\section*{Wafer magnification under a stressed hard mask}

\textbf{Question.} Marks are printed on a flat Si(001) wafer of thickness $h=775\,\mu$m. Its front then receives an amorphous carbon hard mask of thickness $t=200$ nm, modelled with an assumed uniform stress $s=-400$ MPa (tension positive). The wafer is flattened on a frictionless chuck and the marks are imaged. Find the magnification $m=u/r$, where $u$ is the outward displacement of a mark at radius $r$. Predict, then calculate at $r=140$ mm, the effect of each separate change:

(a) $t$ is doubled; (b) $s$ changes sign; (c) the wafer is a quarter thinner; (d) an identical film coats the back; (e) the wafer is imaged $\Delta T=0.1$ K warmer, at fixed $s$; (f) the chuck is released.

\textbf{Solution.} We assume linear elasticity, small deflections and $t\ll h$, and omit gravity, the edge zone and the film's own stiffness.

An equibiaxial strain $\varepsilon$ with zero normal stress produces the in-plane stress $M\varepsilon$. In a cubic (001) wafer the normal strain is $-2C_{12}\varepsilon/C_{11}$, so
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
For an isotropic wafer with Young's modulus $E$ and Poisson ratio $\nu$, this becomes $E/(1-\nu)$.

Measure $z$ from the midplane towards the front and write $\varepsilon=e+\kappa z$; positive curvature $\kappa$ makes the front convex. Let $f=st$, and let $b$ be the same product for a back film. Integrating $M\varepsilon^2$ through the wafer and adding the film terms $2f\varepsilon(h/2)$ and $2b\varepsilon(-h/2)$ gives the energy per area
\begin{equation}
U=Mhe^2+\frac{Mh^3\kappa^2}{12}+2(f+b)e+(f-b)h\kappa .
\end{equation}
The free wafer minimises $U$ at
\begin{equation}\label{eq:free}
e=-\frac{f+b}{Mh},\qquad \kappa=-\frac{6(f-b)}{Mh^2}.
\end{equation}
The frictionless chuck imposes $\kappa=0$ and leaves $e$ free. Since $U$ has no cross term, $e$ is unchanged and $m=e$. For a front film alone, with $K=|\kappa|$ of the free wafer,
\begin{equation}\label{eq:u}
u=-\frac{st}{Mh}\,r,\qquad |u|=\frac{Khr}{6}.
\end{equation}
The isotropic form is $u=-st(1-\nu)r/(Eh)$. A compressive film moves the marks outward.

\textbf{Predictions.}

(a) Twice the film force doubles both $m$ and $\kappa$.

(b) A tensile film contracts the wafer: both reverse sign at equal magnitude.

(c) Since $m\propto1/h$ and $\kappa\propto1/h^2$, they grow by factors $4/3$ and $16/9$.

(d) The film forces add while their moments cancel: $m$ doubles and $\kappa$ vanishes.

(e) Uniform expansion with coefficient $\alpha$ adds $\alpha\,\Delta T$ to $m$ and leaves $\kappa$ unchanged.

(f) Equation~\eqref{eq:free} gives $\kappa h/2=3e$, so the front strain $e+\kappa h/2$, and hence $m$, quadruples.

\textbf{Calculation.} The compiled silicon values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) give $M=180.2$ GPa. The compiled expansion coefficient is $\alpha=2.6$ ppm/K (Kaye and Laby, 293 K). With $\Delta u$ the change from the reference case, the model yields:

\begin{center}
\begin{tabular}{lrrrr}
Case & $m$ (ppm) & $u$ (nm) & $\Delta u$ (nm) & free $\kappa$ (km$^{-1}$)\\
\hline
Reference & 0.573 & 80.2 & 0 & 4.43\\
(a) & 1.15 & 160.4 & 80.2 & 8.87\\
(b) & −0.573 & -80.2 & -160.4 & −4.43\\
(c) & 0.764 & 106.9 & 26.7 & 7.88\\
(d) & 1.15 & 160.4 & 80.2 & 0\\
(e) & 0.833 & 116.6 & 36.4 & 4.43\\
(f) & 2.29 & 320.8 & 240.6 & 4.43
\end{tabular}
\end{center}

The curvature relation in Eq.~\eqref{eq:u} holds in (a)--(c), where a wafer coated on one side is imaged flat at unchanged temperature. In (d), inferring $u$ from the vanishing curvature would miss a displacement of 160.4 nm.

Equation~\eqref{eq:u} makes the displacement on the chuck proportional to the film stress, so the reference line, plotted at $r=140$ mm for $h=775\,\mu$m and $t=200$ nm, changes sign with $s$, as in (b). Doubling the film or coating the back doubles the slope, and releasing the chuck quadruples it. Warming by $\Delta T=0.1$ K instead leaves the slope unchanged and shifts the line up by 36.4 nm.

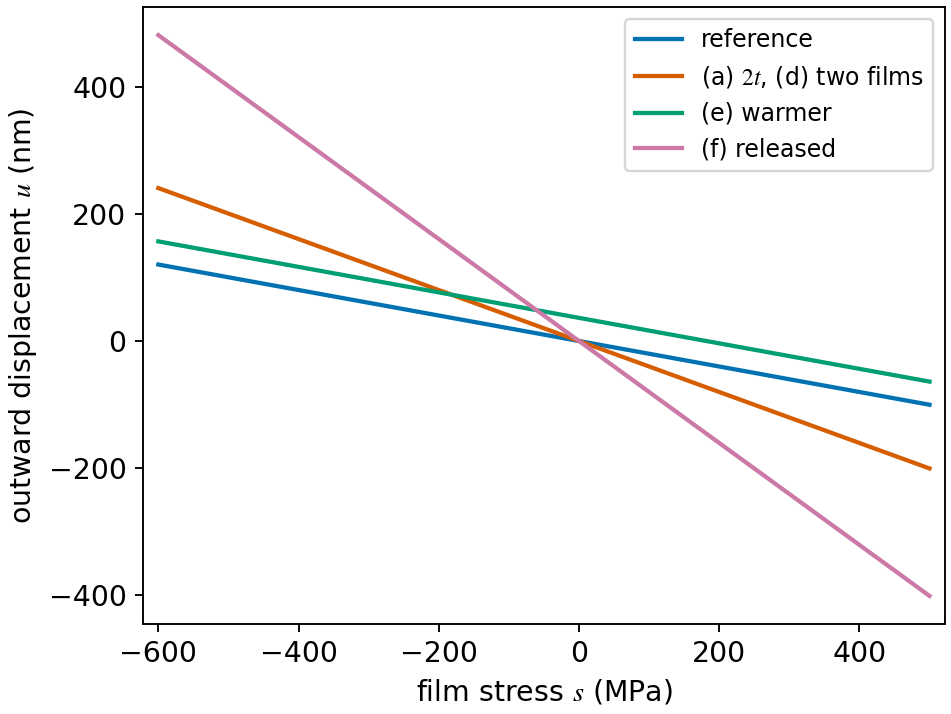

